# Why is the time lag for boron leaking through an oxide $d^2/(6D)$ and not $d^2/(2D)$?

**Question.** I am modelling boron that diffuses from a doped gate through a fluorine-containing oxide 5 nm thick, at a constant 950 °C. The oxide starts free of boron. Its upper face is held at concentration $C_0$, and the silicon below takes up every boron atom that arrives. The dose that has passed should approach a straight line in time, and I want the point where that line cuts the time axis.

My estimate was this. In the steady state the oxide holds a dose $C_0d/2$, and the steady flux is $DC_0/d$. Filling the oxide should therefore delay the leakage by $(C_0d/2)/(DC_0/d)=d^2/(2D)$. The formula I was given has $d^2/(6D)$. Where does the 6 come from, and can it be derived in more than one way?

---

## Answer

The 6 is right. At long times the dose passed per unit area tends to

$$Q(t)\;\to\;\frac{DC_0}{d}\left(t-\frac{d^2}{6D}\right),\qquad t_L=\frac{d^2}{6D}.$$

Your estimate charges the whole stored dose to the exit face. Part of that dose is supplied by an extra inflow at the entrance, as the balance after the second derivation shows.

### The model

Let $x$ run from the source face, $x=0$, to the silicon face, $x=d$. The boron concentration in the oxide obeys

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2},\qquad C(0,t)=C_0,\quad C(d,t)=0\quad(t>0),\qquad C(x,0)=0\quad(0<x<d).$$

Here $C_0$ is the concentration on the oxide side of the source interface, so any segregation between gate and oxide is already contained in it. Flux is positive towards the silicon. The exit flux and the dose passed are

$$J(t)=-D\left.\frac{\partial C}{\partial x}\right|_{x=d},\qquad Q(t)=\int_0^tJ(t')\,dt'.$$

The steady profile has zero curvature and meets both face conditions, so it is $C_s(x)=C_0(1-x/d)$. Its flux is $DC_0/d$, which fixes the slope of the long-time line. The two derivations below find its intercept.

### Derivation 1: sine series

Write $C=C_s+u$. The difference $u$ obeys the same diffusion equation, vanishes at both faces for $t>0$, and starts from $u(x,0)=-C_0(1-x/d)$. The functions $\sin(n\pi x/d)$ with $n=1,2,3,\dots$ vanish at both faces, and in the diffusion equation each decays as $e^{-n^2\pi^2Dt/d^2}$. Hence

$$u(x,t)=\sum_{n=1}^{\infty}b_n\sin\frac{n\pi x}{d}\;e^{-n^2\pi^2Dt/d^2},\qquad b_n=-\frac{2C_0}{d}\int_0^d\left(1-\frac xd\right)\sin\frac{n\pi x}{d}\,dx .$$

Integrate by parts:

$$\int_0^d\left(1-\frac xd\right)\sin\frac{n\pi x}{d}\,dx=\frac{d}{n\pi}-\frac{1}{n\pi}\int_0^d\cos\frac{n\pi x}{d}\,dx=\frac{d}{n\pi}.$$

The last cosine integral is zero, so $b_n=-2C_0/(n\pi)$ and

$$C(x,t)=C_0\left(1-\frac xd\right)-\sum_{n=1}^{\infty}\frac{2C_0}{n\pi}\sin\frac{n\pi x}{d}\;e^{-n^2\pi^2Dt/d^2}.$$

Differentiate at $x=d$, where $\cos n\pi=(-1)^n$:

$$J(t)=\frac{DC_0}{d}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/d^2}\right].$$

Now integrate over time. From a start $t_1>0$ the series converges uniformly and can be integrated term by term. The integrated terms are bounded by a constant times $1/n^2$, so the limit $t_1\to0$ can be taken inside the sum:

$$Q(t)=\frac{DC_0t}{d}+\frac{2C_0d}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2\pi^2Dt/d^2}\right).$$

The constant part needs one sum. Start from $\sum1/n^2=\pi^2/6$, reverse the sign of every term, and add the even terms back twice:

$$\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}=-\frac{\pi^2}{6}+2\sum_{m=1}^{\infty}\frac{1}{(2m)^2}=-\frac{\pi^2}{6}+\frac{\pi^2}{12}=-\frac{\pi^2}{12}.$$

Therefore

$$Q(t)=\frac{DC_0}{d}\left(t-\frac{d^2}{6D}\right)+R(t),\qquad R(t)=\frac{2C_0d}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2Dt/d^2}.$$

The terms of $R$ alternate in sign and shrink in size, and the first is positive. This gives

$$0<R(t)<\frac{2C_0d}{\pi^2}\,e^{-\pi^2Dt/d^2}\qquad(t>0).$$

So $R\to0$, and the line and its intercept follow. The dose passed lies above its long-time line at every finite $t>0$.

### Derivation 2: a weighted balance

This route uses no series. Multiply the diffusion equation by $x$ and integrate over the oxide, by parts on the right:

$$\frac{d}{dt}\int_0^dx\,C\,dx=D\left[x\frac{\partial C}{\partial x}-C\right]_0^d=D\,d\left.\frac{\partial C}{\partial x}\right|_{x=d}+DC_0=-d\,J(t)+DC_0 .$$

The weight $x$ removes the unknown flux at the entrance, because it vanishes there. Integrate from $0$ to $t$ and use the clean start:

$$Q(t)=\frac{DC_0t}{d}-\frac1d\int_0^dx\,C(x,t)\,dx .$$

This identity holds at every $t>0$. If $C$ approaches $C_s$, the remaining integral approaches

$$\int_0^dx\,C_0\left(1-\frac xd\right)dx=C_0\left(\frac{d^2}{2}-\frac{d^2}{3}\right)=\frac{C_0d^2}{6}.$$

Then $Q\to DC_0t/d-C_0d/6$, which is the stated line.

The approach to $C_s$ still has to be proved. Let $u=C-C_s$ again, and define $E(t)=\int_0^du^2\,dx$. Since $u$ vanishes at both faces,

$$\frac{dE}{dt}=2D\int_0^du\,\frac{\partial^2u}{\partial x^2}\,dx=-2D\int_0^d\left(\frac{\partial u}{\partial x}\right)^2dx .$$

Since $u(0,t)=0$, the Cauchy–Schwarz inequality gives

$$u(x,t)^2=\left(\int_0^x\frac{\partial u}{\partial x'}\,dx'\right)^2\le x\int_0^d\left(\frac{\partial u}{\partial x'}\right)^2dx' .$$

Integrating this over $x$ yields $E\le\frac{d^2}{2}\int_0^d(\partial u/\partial x)^2dx$. Hence $dE/dt\le-(4D/d^2)E$. With $E(0)=C_0^2\int_0^d(1-x/d)^2dx=C_0^2d/3$,

$$E(t)\le\frac{C_0^2d}{3}\,e^{-4Dt/d^2}.$$

A second use of the same inequality bounds the error in the weighted integral:

$$\left|\int_0^dx\,u\,dx\right|\le\left(\int_0^dx^2dx\right)^{1/2}E^{1/2}\le\frac{C_0d^2}{3}\,e^{-2Dt/d^2}.$$

This tends to zero, which completes the derivation.

### Where the estimate $d^2/(2D)$ goes wrong

Let $Q_{\rm in}$ be the dose that has entered at $x=0$. Conservation of boron requires $Q_{\rm in}=Q+\int_0^dC\,dx$. At long times the stored dose is $C_0d/2$, so

$$Q_{\rm in}\to\frac{DC_0t}{d}-\frac{C_0d}{6}+\frac{C_0d}{2}=\frac{DC_0t}{d}+\frac{C_0d}{3}.$$

Compare both faces with a steady flux running from $t=0$. The entrance has delivered $C_0d/3$ more, and the exit has released $C_0d/6$ less. Together they make up the stored $C_0d/2$. The exit's share is one third of the total, so the lag is one third of $d^2/(2D)$.

### Numbers for the model oxide

Take an assumed diffusivity $D=$ 10⁻¹⁶ cm²/s, with any influence of the fluorine contained in that value, and an assumed face concentration $C_0=$ 10²⁰ cm⁻³. The results belong to this model oxide.

- The lag is $t_L=$ 417 s.
- The steady flux is 2.00 × 10¹⁰ cm⁻² s⁻¹.
- The dose offset $C_0d/6$ is 8.33 × 10¹² cm⁻².

The next table compares the long-time line with the full $Q(t)$, using the first twelve terms of the sum in $R$.

| $t$ (s) | $Dt/d^2$ | Long-time line (cm⁻²) | Full $Q$ (cm⁻²) |
|---|---|---|---|
| 300 | 0.120 | −2.33 × 10¹² | 7.44 × 10¹¹ |
| 600 | 0.240 | 3.67 × 10¹² | 4.61 × 10¹² |
| 1800 | 0.720 | 2.77 × 10¹³ | 2.77 × 10¹³ |

The first time is shorter than the lag, so the line gives a negative dose there, while the full dose is positive. At the last time the line falls short of the full dose by 0.030 percent.

The lag is therefore an extrapolated intercept and not a moment at which leakage begins. At $t=t_L$ the exit flux has already reached 61.7 percent of its steady value, and a dose of 1.95 × 10¹² cm⁻² has passed. An anneal shorter than $t_L$ still lets boron through in this model.

The full dose $Q(t)$ stays above its long-time line at first and then bends into it. Both are plotted against time for the model oxide, with $d=$ 5 nm, $D=$ 10⁻¹⁶ cm²/s and $C_0=$ 10²⁰ cm⁻³ held fixed. The line crosses zero dose at $d^2/(6D)$, well before the estimate $d^2/(2D)$, which is marked for comparison.

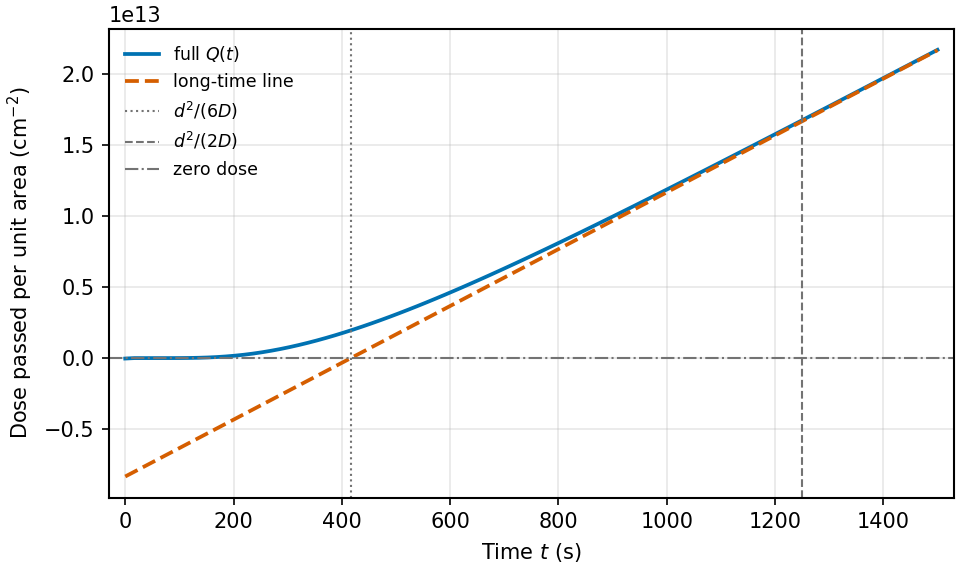

The intercept also separates the two unknowns. If the long-time line has slope $S$ and intercept $t_L$, then

$$D=\frac{d^2}{6t_L},\qquad C_0=\frac{Sd}{D}=\frac{6St_L}{d}.$$

Using $d^2/(2D)$ for the same intercept would make the inferred $D$ three times too large and the inferred $C_0$ three times too small.

### What each route assumes

**Both routes** assume one-dimensional diffusion with a $D$ that does not depend on position, time or concentration. They assume no trapping, reaction or drift in an electric field, a fixed thickness, a constant $C_0$ at the source face, zero concentration at the silicon face, and a clean oxide at the start.

**Derivation 1** also relies on the completeness of the sine functions on $0<x<d$, on superposition, and on the value of $\sum1/n^2$. In return it gives the full time dependence, including the sign of $R$.

**Derivation 2** also relies on a solution smooth enough for integration by parts at $t>0$, which approaches its initial profile in the mean-square sense as $t\to0$. It needs no eigenfunctions. In return it shows directly what changes when two of the shared premises are relaxed:

- *Boron already in the oxide.* For an initial profile $C_i(x)$ with finite $\int_0^dC_i^2dx$, the time integration leaves an extra term, and the proof of decay works with a different $E(0)$. The lag becomes
$$t_L=\frac{d^2}{6D}-\frac{1}{DC_0}\int_0^dx\,C_i(x)\,dx .$$
For a uniform $C_i$ this is $\frac{d^2}{6D}(1-3C_i/C_0)$. The lag vanishes at $C_i=C_0/3$ and is negative above that.
- *A temperature ramp.* If $D$ varies with time but not with position, and $C_0$ stays fixed, the same steps give
$$Q\to\frac{C_0}{d}\left(\int_0^tD(t')\,dt'-\frac{d^2}{6}\right),$$
provided that $\int_0^tD\,dt'$ grows without limit. The intercept then lies on an axis of accumulated $\int D\,dt'$, at $d^2/6$.